\section*{Bit-line energy of a limited-swing read}

\subsection*{Problem}

A static memory array of 1~MB serves as a cache in a 7~nm FinFET process. Each bit line runs past $N_r=256$ rows. A read lowers a bit line from the supply voltage $V_{DD}$ by the swing $\Delta V$, and the line is then restored directly from the supply. Find the energy that the bit lines draw per read when one word line activates $M$ columns.

The solution gives (a) a \textbf{wrong} attempt, which ends in $MC\,\Delta V^2$, (b) the symptom that exposes it, (c) the faulty line, (d) the mended derivation and (e) the size of the error.

\subsection*{Premises and model values}

\begin{enumerate}
\item Each bit line is a constant capacitance $C$ to ground. Its voltage $v$ is measured from ground, and it stores the energy $U=Cv^2/2$.
\item The supply is an ideal source of voltage $V_{DD}$. The precharge device between supply and line is passive and stores no energy, so the heat released in it cannot be negative.
\item Each column has two bit lines, both at $V_{DD}$ before the read. While the word line is on, the accessed cell conducts from one of them to ground until that line has fallen to $V_L=V_{DD}-\Delta V$, with $0<\Delta V\le V_{DD}$. The other line stays at $V_{DD}$. The cell keeps its state and its stored energy.
\item The word line is then turned off, and the precharge device restores the line to $V_{DD}$. The two phases do not overlap, and leakage is set to zero.
\item The bit-line energy is the energy that the supply delivers through the precharge devices in one cycle of discharge and restoration. By this definition it excludes the word line, the sense amplifiers and the drive of the precharge gates.
\end{enumerate}

The array is a model, and all numerical results belong to that model. Its assumed parameters are a supply $V_{DD}=0.7$~V, a swing $\Delta V=100$~mV, a capacitance $c_{\mathrm{row}}=0.1$~fF per row for wire and access transistor together, a peripheral load $C_p=4$~fF per line, $M=512$ columns per word line and a read rate $f=1$~GHz. The capacitance of one line is
\begin{equation}
C=N_r\,c_{\mathrm{row}}+C_p=29.6\ \mathrm{fF}.
\label{eq:cap}
\end{equation}
With a megabyte taken as $2^{20}$ bytes of 8 bits, the array divides into 64 subarrays of $N_r$ rows and $M$ columns. Each read is assumed to activate one word line in one subarray. The capacitance discharged in a read is then $MC=15.2$~pF.

\subsection*{(a) The wrong attempt}

\textbf{The following argument is wrong, and so is its answer.}

The line falls by $\Delta V$, so the charge to be replaced is
\begin{equation}
Q=C\,\Delta V=2.96\ \mathrm{fC}.
\tag{W1}\label{eq:w1}
\end{equation}
A node that is discharged and recharged through a voltage $V$ is said to cost $CV^2$ per cycle. The attempt inserts the swing for $V$ and writes, for one line,
\begin{equation}
E_{\mathrm{w}}=Q\,\Delta V=C\,\Delta V^2=0.296\ \mathrm{fJ}
\qquad\text{(wrong)}.
\tag{W2}\label{eq:w2}
\end{equation}
One line falls in each of the $M$ columns, so the attempt concludes that a read costs
\begin{equation}
E_{\mathrm{read,w}}=MC\,\Delta V^2=0.152\ \mathrm{pJ}
\qquad\text{(wrong)}.
\tag{W3}\label{eq:w3}
\end{equation}
The corresponding wrong power is $P_{\mathrm{w}}=fE_{\mathrm{read,w}}=0.152$~mW.

\subsection*{(b) The symptom}

Equation~\eqref{eq:w2} has the dimension of an energy, vanishes at zero swing and becomes $CV_{DD}^2$ at full swing. The correct result, derived in part (d), has the same three properties, so these checks cannot expose the error. An energy balance at a small swing does expose it.

During restoration the energy stored on the line rises by
\begin{equation}
\Delta U=\tfrac12 C\left[V_{DD}^2-(V_{DD}-\Delta V)^2\right]
=C\,\Delta V\left(V_{DD}-\tfrac12\Delta V\right).
\label{eq:du}
\end{equation}
In the model $\Delta U=1.92$~fJ, whereas the attempt lets the supply deliver 0.296~fJ. \emph{The line would gain 6.5 times the energy that the supply gives up.}

The cell is off during restoration, so conservation of energy requires the supplied energy to equal $\Delta U$ plus the heat released in the precharge device. The attempt therefore implies the heat
\begin{equation}
H_{\mathrm{pre,w}}=C\,\Delta V^2-\Delta U
=C\,\Delta V\left(\tfrac32\Delta V-V_{DD}\right).
\label{eq:negheat}
\end{equation}
This is negative for every swing below $\tfrac23V_{DD}$, and in the model it equals $-1.63$~fJ. A negative heat contradicts premise 2, so the attempt is refuted.

The supply current shows the same fault. Each read sends the charge $MQ$ to ground, and the supply replaces it, so the mean supply current is
\begin{equation}
\bar I=fMC\,\Delta V=1.52\ \mathrm{mA}.
\label{eq:current}
\end{equation}
The mean power of a constant-voltage source, divided by its mean current, is its terminal voltage. The attempt gives $P_{\mathrm{w}}/\bar I=100$~mV for a source whose terminal voltage is 700~mV.

\subsection*{(c) The faulty line}

The faulty line is \eqref{eq:w2}. The charge in \eqref{eq:w1} is right, and the step to \eqref{eq:w3} counts the columns correctly but carries the error along.

The energy delivered by a constant-voltage source is the charge it delivers times its own terminal voltage. The two factors of voltage in the full-swing expression thus have different origins:
\begin{equation}
CV_{DD}^2=\underbrace{(CV_{DD})}_{\text{charge, set by the swing}}\times
\underbrace{V_{DD}}_{\text{source voltage}}.
\label{eq:factors}
\end{equation}
Limiting the swing reduces the first factor to $C\,\Delta V$. The second factor is unchanged, because the charge still comes from the full supply. Line \eqref{eq:w2} replaces both factors by their limited-swing counterparts.

A shift of the voltage reference does not rescue that line. Measured from the lower level $V_L$, the supply terminal lies at $\Delta V$, but ground then lies at $-V_L$. The source lifts the charge from ground to the supply terminal, through the difference $\Delta V+V_L=V_{DD}$, whichever reference is chosen.

\subsection*{(d) The mended derivation}

\paragraph{Energy from the supply.}
Let $i(t)$ be the current from the supply into the line during restoration. With the cell off, all of it charges the capacitance, so $i=C\,dv/dt$. The supply delivers the power $V_{DD}\,i$, and hence the energy
\begin{equation}
E=\int V_{DD}\,i\,dt
=CV_{DD}\int_{V_L}^{V_{DD}}dv
=CV_{DD}\,\Delta V.
\label{eq:line}
\end{equation}
The current--voltage law of the precharge device has not entered. The result therefore holds for a nonlinear transistor as well as for a resistor, whatever the time taken to restore the line. During discharge the precharge device is off, so \eqref{eq:line} is the bit-line energy of the whole cycle.

\paragraph{Where the energy goes.}
The precharge device carries the current $i$ across the voltage $V_{DD}-v$ and releases the heat
\begin{equation}
H_{\mathrm{pre}}=\int (V_{DD}-v)\,i\,dt
=C\int_{V_L}^{V_{DD}}(V_{DD}-v)\,dv
=\tfrac12C\,\Delta V^2.
\label{eq:hpre}
\end{equation}
During discharge the cell carries the current $-C\,dv/dt$ across the voltage $v$ between line and ground. It releases the heat
\begin{equation}
H_{\mathrm{cell}}=C\int_{V_L}^{V_{DD}}v\,dv
=C\,\Delta V\left(V_{DD}-\tfrac12\Delta V\right),
\label{eq:hcell}
\end{equation}
which equals the stored energy $\Delta U$ of \eqref{eq:du}. The line ends the cycle at its starting voltage, so the two heats must add up to the supplied energy, and they do:
\begin{equation}
H_{\mathrm{pre}}+H_{\mathrm{cell}}=CV_{DD}\,\Delta V=E.
\label{eq:balance}
\end{equation}
Both heats are positive for every allowed swing, and the symptom of part (b) has gone.

\paragraph{Check with a resistive precharge.}
For a precharge resistance $R$, the line obeys $C\,dv/dt=(V_{DD}-v)/R$ with $v(0)=V_L$. The solution is
\begin{equation}
v(t)=V_{DD}-\Delta V\,e^{-t/RC},\qquad
i(t)=\frac{\Delta V}{R}\,e^{-t/RC}.
\label{eq:rc}
\end{equation}
Integration over the complete restoration gives
\begin{equation}
\int_0^\infty V_{DD}\,i\,dt=CV_{DD}\,\Delta V,\qquad
\int_0^\infty R\,i^2\,dt=\tfrac12C\,\Delta V^2,
\label{eq:rccheck}
\end{equation}
in agreement with \eqref{eq:line} and \eqref{eq:hpre}. The resistance cancels from both integrals.

\paragraph{All columns.}
The word line turns on a cell in each of the $M$ columns, whether or not that column is passed to a sense amplifier. By premise 3 one line of each pair falls, so there is no factor of 2 for the pair. Joining the two lines before restoration leaves the count unchanged: each then lies $\Delta V/2$ below the supply, and together they need the charge $2C(\Delta V/2)=C\,\Delta V$. Under premises 1 to 5 the answer is
\begin{equation}
\boxed{E_{\mathrm{read}}=MC\,V_{DD}\,\Delta V}
\label{eq:read}
\end{equation}
At fixed supply voltage it is linear in the swing. The power is $P=fE_{\mathrm{read}}=V_{DD}\bar I$, so the ratio of power to the current \eqref{eq:current} is now the terminal voltage.

\subsection*{(e) Size of the error}

Dividing \eqref{eq:read} by \eqref{eq:w3} gives
\begin{equation}
\frac{E_{\mathrm{read}}}{E_{\mathrm{read,w}}}=\frac{V_{DD}}{\Delta V},\qquad
\frac{E_{\mathrm{read}}-E_{\mathrm{read,w}}}{E_{\mathrm{read}}}=1-\frac{\Delta V}{V_{DD}}.
\label{eq:ratio}
\end{equation}
Both $M$ and $C$ cancel, so the relative error is independent of the assumed capacitances and of the array organisation. The energy omitted per line is
\begin{equation}
E-E_{\mathrm{w}}=C\,\Delta V\,(V_{DD}-\Delta V)=QV_L.
\label{eq:missing}
\end{equation}
Equation~\eqref{eq:hcell} can be written as $H_{\mathrm{cell}}=\tfrac12C\,\Delta V^2+QV_L$. The omitted energy is thus the part of the cell's heat that is released as the charge falls the remaining way from $V_L$ to ground.

In the model one line draws $E=2.07$~fJ. Of this, 1.92~fJ is released in the cell and 0.148~fJ in the precharge device. A read costs
\begin{equation}
E_{\mathrm{read}}=1.06\ \mathrm{pJ},\qquad
P=1.06\ \mathrm{mW},
\label{eq:numbers}
\end{equation}
against the wrong values 0.152~pJ and 0.152~mW. \textbf{The attempt is too low by a factor of 7.0 and omits 85.7\% of the bit-line energy.}

By \eqref{eq:ratio} the factor grows as the swing is reduced, and it equals 1 at full swing. For the same array and supply the energies per read are as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$\Delta V$ (mV) & $MC\,\Delta V^2$ (pJ), wrong & $MCV_{DD}\Delta V$ (pJ), correct & correct/wrong \\
\hline
50 & 0.0379 & 0.530 & 14.0 \\
100 & 0.152 & 1.06 & 7.0 \\
200 & 0.606 & 2.12 & 3.5 \\
350 & 1.86 & 3.71 & 2.0 \\
700 & 7.43 & 7.43 & 1 \\
\hline
\end{tabular}
\end{center}

The error carries over into design estimates. Relative to a full-swing read, the swing of 100~mV lowers the energy by a factor of 7.0, where the attempt promises 49. Halving the swing halves the energy, where the attempt predicts a quarter. Lowering the supply at fixed swing reduces the energy in proportion, where the attempt predicts no change.

Finally, let the bit lines be allotted an assumed budget $E_b=0.5$~pJ per read. The largest swings permitted by the wrong formula and by the correct one are, respectively,
\begin{equation}
\Delta V_{\mathrm{w}}=\sqrt{\frac{E_b}{MC}}=182\ \mathrm{mV},\qquad
\Delta V_{\max}=\frac{E_b}{MCV_{DD}}=47.1\ \mathrm{mV}.
\label{eq:budget}
\end{equation}
An array operated at $\Delta V_{\mathrm{w}}$ draws, by \eqref{eq:read}, 1.93~pJ per read, which is 3.85 times its budget. The model's swing of 100~mV lies between the two limits: it passes the budget according to the wrong formula and exceeds it according to the correct one.

The swing $\Delta V$ is varied in the figure, which shows the correct and the wrong energy per read on logarithmic axes at fixed $V_{DD}=0.7$~V and $MC=15.2$~pF. The correct line has slope 1 and the wrong one slope 2, so they meet only at full swing and lie a factor $V_{DD}/\Delta V$ apart below it. They cross the budget $E_b=0.5$~pJ at $\Delta V_{\max}=47.1$~mV and $\Delta V_{\mathrm{w}}=182$~mV, and every swing between these marks is wrongly accepted by the attempt.

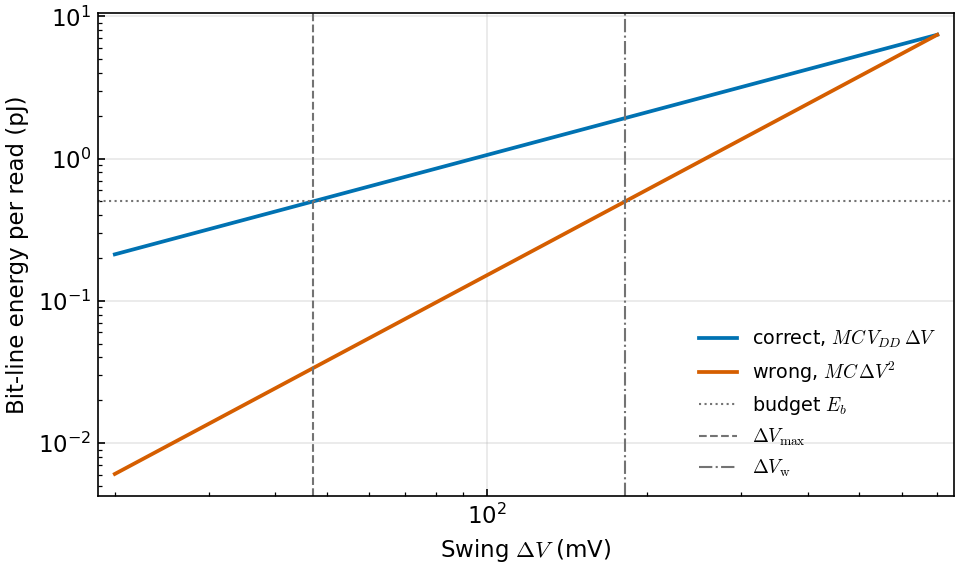

